# Minimum of the spontaneous etch rate: XeF₂ on polysilicon

## Setting and conventions

- XeF₂ strikes polysilicon at surface temperature $T$. The incident flux $J$ and the gas temperature are held fixed while $T$ varies.
- $s$ is the fraction of incident XeF₂ molecules consumed by etching. Each removed silicon atom consumes $q$ molecules, with $q$ independent of $T$.
- With $n_{\mathrm{Si}}$ silicon atoms per volume, the etch rate (depth per time) is $R = Js/(q\,n_{\mathrm{Si}})$. So $R$ and $s$ have their minimum at the same $T$.
- Energies are per molecule, $k$ is the Boltzmann constant, and $x = 1/kT$.

Two channels add:

$$s = A\,e^{D/kT} + B\,e^{-E/kT}, \qquad A, B, D, E > 0 .$$

**First term: trapped precursor.** A fraction $\alpha$ of the flux is trapped. The trapped molecules desorb with rate constant $k_d = \nu_d e^{-E_d/kT}$ or react with $k_r = \nu_r e^{-E_r/kT}$. In steady state the reacting fraction of the flux is

$$\frac{\alpha k_r}{k_d + k_r} \to \alpha\,\frac{k_r}{k_d} = \alpha\,\frac{\nu_r}{\nu_d}\,e^{(E_d - E_r)/kT} \qquad (k_r \ll k_d).$$

Hence $A = \alpha\nu_r/\nu_d$ and $D = E_d - E_r$, with $\alpha, \nu_r, \nu_d$ taken as constants and $E_d > E_r$. Heating empties the precursor state faster than it speeds up the reaction.

**Second term: activated channel.** It has activation energy $E$ and constant prefactor $B$.

**Model parameters, all assumed:** $A$ = 0.0003, $B$ = 1, $D$ = 0.1 eV, $E$ = 0.2 eV. At 300 K the activated channel supplies 3.0 % of $s$: it is weak there.

**Question.** At which surface temperature between 300 K and 600 K is the etch rate lowest?

## Wrong attempt (the answer below is wrong)

1. Evaluate $s$ at four temperatures:

| $T$ / K | $s$ | $\ln s$ |
|---|---|---|
| 300 | 0.0148 | -4.214 |
| 400 | 0.00848 | -4.770 |
| 500 | 0.0127 | -4.366 |
| 600 | 0.0230 | -3.773 |

2. Describe all four values by one Arrhenius law, $\ln s = c - E_1 x$, with constant $c$ and $E_1$.
3. Fit by unweighted least squares, with bars for means over the four points:

$$E_1 = -\frac{\sum_i (x_i - \bar x)(\ln s_i - \overline{\ln s})}{\sum_i (x_i - \bar x)^2}.$$

This gives $E_1$ = 17.7 meV.

4. $E_1 > 0$, so the fitted $s$ falls steadily on cooling.
5. **Wrong answer:** the etch rate is lowest at the cold end, 300 K.

## Symptom

The table contradicts step 4: $s$ is larger at 300 K than at 400 K. The residuals and the energies from neighbouring points show the same fault.

| $T$ / K | $\ln s$ minus fitted line |
|---|---|
| 300 | 0.264 |
| 400 | -0.464 |
| 500 | -0.163 |
| 600 | 0.362 |

The signs run plus, minus, minus, plus: the points bend upwards away from the line at both ends.

| Interval | $-\Delta \ln s/\Delta x$ / meV |
|---|---|
| 300 K to 400 K | −57.6 |
| 400 K to 500 K | 69.6 |
| 500 K to 600 K | 153 |

The apparent energy changes sign. A single Arrhenius law has the same energy in every interval.

## Faulty line

Step 2. The sum of a falling and a rising exponential was replaced by one exponential. The least-squares arithmetic in step 3 is correct; it answers a question about the wrong function.

To see why no choice of $E_1$ helps, define the local apparent energy

$$E_{\mathrm{loc}} = -\frac{d \ln s}{dx} = \frac{E\,B e^{-Ex} - D\,A e^{Dx}}{A e^{Dx} + B e^{-Ex}} .$$

It is the average of $-D$ and $E$, weighted by the channels' shares of $s$. Differentiating once more,

$$\frac{d^2 \ln s}{dx^2} = \frac{AB\,(D+E)^2\,e^{(D-E)x}}{\left(A e^{Dx} + B e^{-Ex}\right)^2} > 0 .$$

So $\ln s$ against $1/kT$ is strictly convex, whereas a straight line has zero curvature. The fitted $E_1$ averages negative and positive slopes and is the energy of neither channel.

## Mended derivation

Differentiate $s$ itself with respect to $x$:

$$\frac{ds}{dx} = AD\,e^{Dx} - BE\,e^{-Ex}, \qquad \frac{d^2s}{dx^2} = AD^2 e^{Dx} + BE^2 e^{-Ex} > 0 .$$

The second derivative is positive, so there is at most one stationary point, and it is a minimum. Setting the first derivative to zero:

$$e^{(D+E)x} = \frac{BE}{AD} \quad\Rightarrow\quad x_{\min} = \frac{1}{D+E}\,\ln\frac{BE}{AD} .$$

A finite positive temperature needs $x_{\min} > 0$, that is $BE > AD$. Since $x$ falls strictly as $T$ rises, the minimum in $x$ is also the minimum in $T$:

$$\boxed{\,kT_{\min} = \frac{D+E}{\ln\left[BE/(AD)\right]}, \qquad BE > AD\,}$$

If $BE \le AD$, then $ds/dx > 0$ for every $x > 0$. The rate then falls with rising $T$ throughout, with no minimum at finite temperature.

**Channel balance at the minimum.** From $AD\,e^{Dx} = BE\,e^{-Ex}$,

$$\frac{A e^{Dx_{\min}}}{B e^{-Ex_{\min}}} = \frac{E}{D}, \qquad s_{\min} = A\,e^{D/kT_{\min}}\,\frac{D+E}{E} .$$

The minimum is where the channels' temperature slopes cancel. The channels themselves are equal there only if $D = E$.

**Numbers for the model.** $BE/(AD)$ = 6670, which exceeds 1, so the minimum exists. It lies at

$T_{\min}$ = **395 K**, with $s_{\min}$ = 0.00847.

This is inside the window. The precursor channel supplies 66.7 % of $s$ at this point.

Why can a single Arrhenius law not show this minimum? The plot shows $s$ on a logarithmic scale against $1/kT$, with the cold end on the right, for $A$ = 0.0003, $B$ = 1, $D$ = 0.1 eV and $E$ = 0.2 eV, together with the two channels and the line fitted in the wrong attempt. Each channel is a straight line, but their slopes have opposite signs, so the sum bends through a minimum at $T_{\min}$ while the fitted line keeps falling towards the cold end.

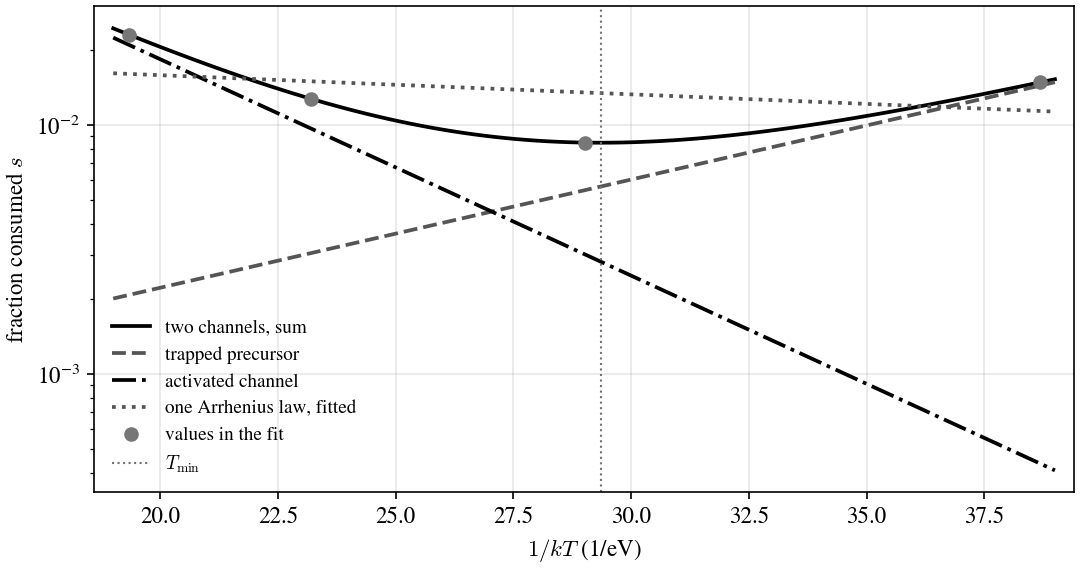

## Size of the error

| Quantity | One Arrhenius law | Two channels |
|---|---|---|
| Temperature of lowest rate / K | 300 | 395 |
| $s$ at the true minimum | 0.0134 | 0.00847 |
| $s$ at 300 K | 0.0114 | 0.0148 |

- The chosen temperature is too low by 95.4 K.
- Etching at 300 K instead of $T_{\min}$ removes polysilicon 1.75 times as fast. At equal flux and time, the unwanted loss grows by the same factor.
- At the true minimum the fitted line overstates the rate by a factor of 1.58. At 300 K it understates it, giving 0.768 of the model value.
- $E_1$ is 8.86 % of the activation energy $E$.

The local energy $E_{\mathrm{loc}}$ is −91.1 meV at 300 K, against $-D$ = −100 meV, and 173 meV at 600 K, against $E$ = 200 meV. Both channels contribute at each end, so both terms belong in the fit.